# How the Scharfetter–Gummel flux error responds in an avalanche region

## The question

A mesh edge in the avalanche region of a silicon diode is 25 nm long and has 1 V across it at 300 K. The Scharfetter–Gummel (SG) formula treats the electron current as constant along the edge, whereas impact ionisation makes it vary. Suppose the formula receives the true electron densities at both nodes. How far is its result from the current at the midpoint, and how does this error respond to each of the following changes, made at fixed total current?

1. The edge length is halved at fixed field.
2. The voltage is raised to 1.1 V with the generation rate frozen.
3. The voltage is raised to 1.1 V and the generation rate follows the field.
4. The temperature is raised to 400 K.
5. The mobility is doubled.
6. The generation is replaced by an equal net recombination.

## The error formula

Let the edge run from $x=0$ to $x=h$, with nodal electron densities $n_0$ and $n_1$. The premises are a one-dimensional steady state, a uniform temperature $T$, a constant mobility $\mu$ and the Einstein relation $D=\mu kT/q$, with $q>0$. The potential rises linearly by $V$ along the edge, and $d=qV/kT$. The electron current density is

$$J=qD\left(n'-\frac{d}{h}\,n\right)=qD\,e^{xd/h}\left(n\,e^{-xd/h}\right)' ,$$

where a prime denotes the derivative with respect to $x$. Multiply by $e^{-xd/h}$, integrate over the edge and divide by the integral of that weight:

$$\frac{\int_0^h J\,e^{-xd/h}\,\mathrm dx}{\int_0^h e^{-xd/h}\,\mathrm dx}=\frac{qD}{h}\left[n_1B(d)-n_0B(-d)\right]\equiv J_{\rm SG},\qquad B(d)=\frac{d}{e^d-1}. \tag{1}$$

The middle expression is the SG formula, which is therefore a weighted average of the true current.

Now let the current vary linearly, $J=J_{\rm mid}+J'(x-h/2)$. By the continuity equation $J'=q(R-G)$, this means that the recombination rate $R$ minus the generation rate $G$ is uniform. The average of a linear function is its value at the centroid of the weight,

$$x_*=h\left(\frac1d-\frac{1}{e^d-1}\right).$$

The error $\Delta J=J_{\rm SG}-J_{\rm mid}$ is thus $J'(x_*-h/2)$, or

$$\Delta J=hJ'\left[\frac1d-\frac12\coth\frac d2\right]=-\frac{hJ'}{2}\,\Lambda(d),\qquad \Lambda(d)=\coth\frac d2-\frac2d . \tag{2}$$

The function $\Lambda$ is odd. It increases with $d$, because its derivative is twice the variance of $x/h$ under the weight. For small $|d|$ it tends to $d/6$, so that $\Delta J\simeq-hJ'd/12$. For large positive $d$ it approaches $1-2/d$, and $|\Delta J|$ tends to $h|J'|/2$ as $|d|$ grows. In that limit the formula returns the current at the low-potential node, which is upstream for drifting electrons.

## The avalanche model

Take $d>0$ and write $E=V/h$ for the field magnitude. Electron and hole currents both point along $-x$, and their sum is the constant $-J_T$. Assume no recombination and the same ionisation coefficient for both carriers, $\alpha=a\,e^{-b/E}$, with $a$ and $b$ independent of temperature. Then

$$G=\frac{\alpha\,(|J|+|J_p|)}{q}=\frac{\alpha J_T}{q},$$

where $J_p$ is the hole current density. This rate is uniform, so the electron current is linear with $J'=-\alpha J_T$, and Eq. (2) becomes

$$\Delta J=\tfrac12\,\alpha h\,J_T\,\Lambda(d). \tag{3}$$

The assumed parameters are $a$ = 1.0 × 10⁶ cm⁻¹, $b$ = 1.5 × 10⁶ V/cm, $\mu$ = 25 cm²/(V s) and $J_T$ = 100 A/cm², with electrons carrying an assumed fraction 0.5 of the current at the midpoint. The numbers below belong to this model and are not material data for silicon.

On the reference edge, $E$ = 4.00 × 10⁵ V/cm, $d$ = 38.7, $\Lambda$ = 0.948 and $\alpha h$ = 0.0588. The formula samples the current at $x_*$ = 0.646 nm, far upstream of the midpoint, and the error is 2.79 A/cm². A positive error on a negative current means that SG underestimates the magnitude.

## Prediction by reasoning

The error is the slope of the current times the displacement $h\Lambda/2$ of the sampling point. The sensitivity of $\Lambda$ to $d=qEh/kT$ is

$$s=\frac{\mathrm d\ln\Lambda}{\mathrm d\ln d}=\frac{1}{\Lambda}\left[\frac2d-\frac{d}{2\sinh^2(d/2)}\right].$$

It tends to 1 for small $d$ and to $2/(d-2)$ for large $d$. On the reference edge $s$ = 0.0545. Logarithmic differentiation of Eq. (3) at fixed $J_T$ gives

$$\delta\ln\Delta J=(1+s)\,\delta\ln h+\left(\frac bE+s\right)\delta\ln E-s\,\delta\ln T. \tag{4}$$

Holding these coefficients at their reference values gives a power-law estimate for each ratio of new error to old.

**1. Half the edge length.** The slope is unchanged, and the sampling point stays close to the upstream node. Its distance from the midpoint roughly halves, and so does the error. The estimated ratio is $2^{-(1+s)}$ = 0.481.

**2. Higher voltage, frozen generation.** The sampling point moves further upstream, but it has little room left. The error rises by less than one percent. The voltage ratio raised to the power $s$ gives 1.005.

**3. Higher voltage, responding generation.** The slope now grows with $\alpha$, which adds $b/E$ = 3.75 to the exponent. The error rises much more than in case 2, with an estimated ratio of 1.437.

**4. Higher temperature.** The value of $d$ falls, so the weight spreads towards the midpoint and the error falls slightly. The temperature ratio raised to the power $-s$ gives 0.984.

**5. Double mobility.** Equation (3) does not contain $\mu$. At fixed current the ratio is 1.

**6. Recombination in place of generation.** The sampling point stays where it is and $J'$ changes sign, so the ratio is $-1$. The electron flow now decays downstream, and SG overestimates its magnitude.

## Calculation from the nodal densities

To check these predictions without Eq. (2), solve the drift-diffusion relation for the density. For a linear current, substitution confirms that

$$n(x)=-\frac{J(x)+hJ'/d}{q\mu E}+C\,e^{xd/h}. \tag{5}$$

The last term carries no current and drops out of Eq. (1), since $e^dB(d)=B(-d)$. We therefore set $C=0$.

On the reference edge, Eq. (5) gives $n_0$ = 2.95 × 10¹³ cm⁻³ and $n_1$ = 3.31 × 10¹³ cm⁻³. The SG formula turns these into -47.21 A/cm², against a midpoint current of -50.00 A/cm². The difference agrees with Eq. (3). Repeating the calculation for each change, at the same midpoint current, gives:

| Case | $d$ | $\Delta J$ (A/cm²) | Calculated ratio | Predicted ratio |
|---|---|---|---|---|
| Reference | 38.7 | 2.79 | 1 | 1 |
| 1. Half the length | 19.3 | 1.32 | 0.473 | 0.481 |
| 2. Higher voltage, frozen $G$ | 42.5 | 2.80 | 1.005 | 1.005 |
| 3. Higher voltage, responding $G$ | 42.5 | 3.94 | 1.413 | 1.437 |
| 4. Higher temperature | 29.0 | 2.74 | 0.982 | 0.984 |
| 5. Double mobility | 38.7 | 2.79 | 1.000 | 1 |
| 6. Recombination | 38.7 | −2.79 | -1.000 | −1 |

Every predicted direction is confirmed. The largest relative difference between predicted and calculated ratios is 1.8 %, and it comes from holding the coefficients of Eq. (4) fixed over a finite change. In case 5, the doubled diffusion coefficient cancels the halved densities.

## Consequences for the mesh

By Eq. (4), the local order of convergence of the flux at fixed field is $1+s$. It passes from first to second order as the edge shrinks:

| $h$ (nm) | $d$ | Error as % of $J_T$ | Order $1+s$ |
|---|---|---|---|
| 25.0 | 38.7 | 2.79 | 1.05 |
| 6.25 | 9.67 | 0.583 | 1.26 |
| 1.56 | 2.42 | 0.0677 | 1.84 |
| 0.391 | 0.604 | 0.00460 | 1.99 |

The limiting forms $\Lambda=d/6$ and $\Lambda=1$ cross at $d=6$, which corresponds to $h=6kT/(qE)$ = 3.88 nm. To cut the reference error tenfold, Eq. (3) requires an edge of 3.64 nm. An assumption of second-order convergence would suggest 7.91 nm, which is too coarse.

The plot below shows the error of Eq. (3) and its two limiting forms against $h$, at a fixed field of 4.00 × 10⁵ V/cm and 300 K. The error lies below both limits, following the second-order line on short edges and bending towards the first-order line on long ones. The reference edge is well inside the first-order regime, so its error falls to one tenth only near the crossover at 3.88 nm.

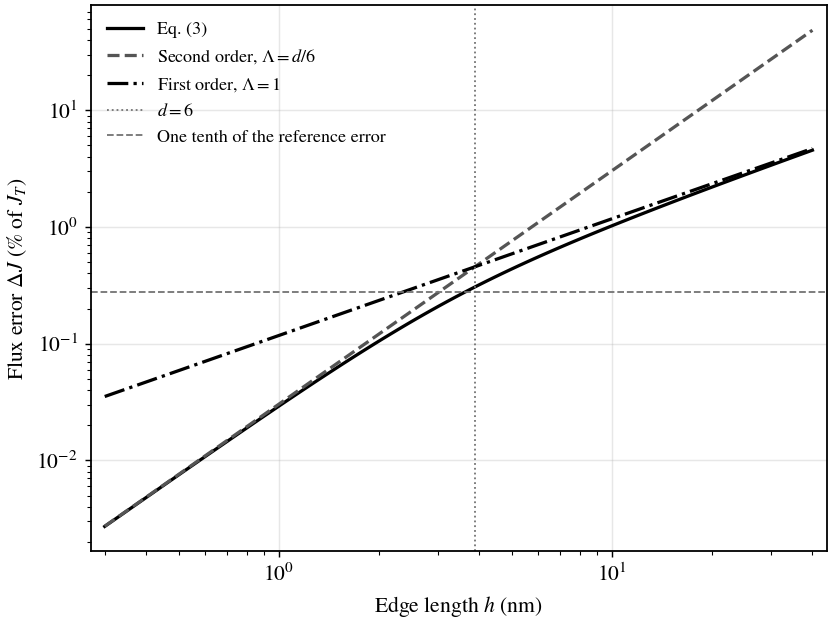

The effect on the discrete continuity equation depends on how the generation is evaluated. Two adjacent edges with equal $h$, $d$ and $J'$ have equal errors. With $G$ prescribed, these errors cancel in the current balance at the shared node.

They do not cancel in a generation rate computed from the SG currents. For holes of constant mobility the weight is $e^{+xd/h}$ and the slope is $-J'$. Both the displacement and the slope are reversed, so the hole error equals the electron error. With true nodal densities, the sum of the two SG current magnitudes is then $J_T-2\Delta J$. The generation rate formed from it is too low by the fraction $\alpha h\Lambda$, which is 5.58 % on the reference edge.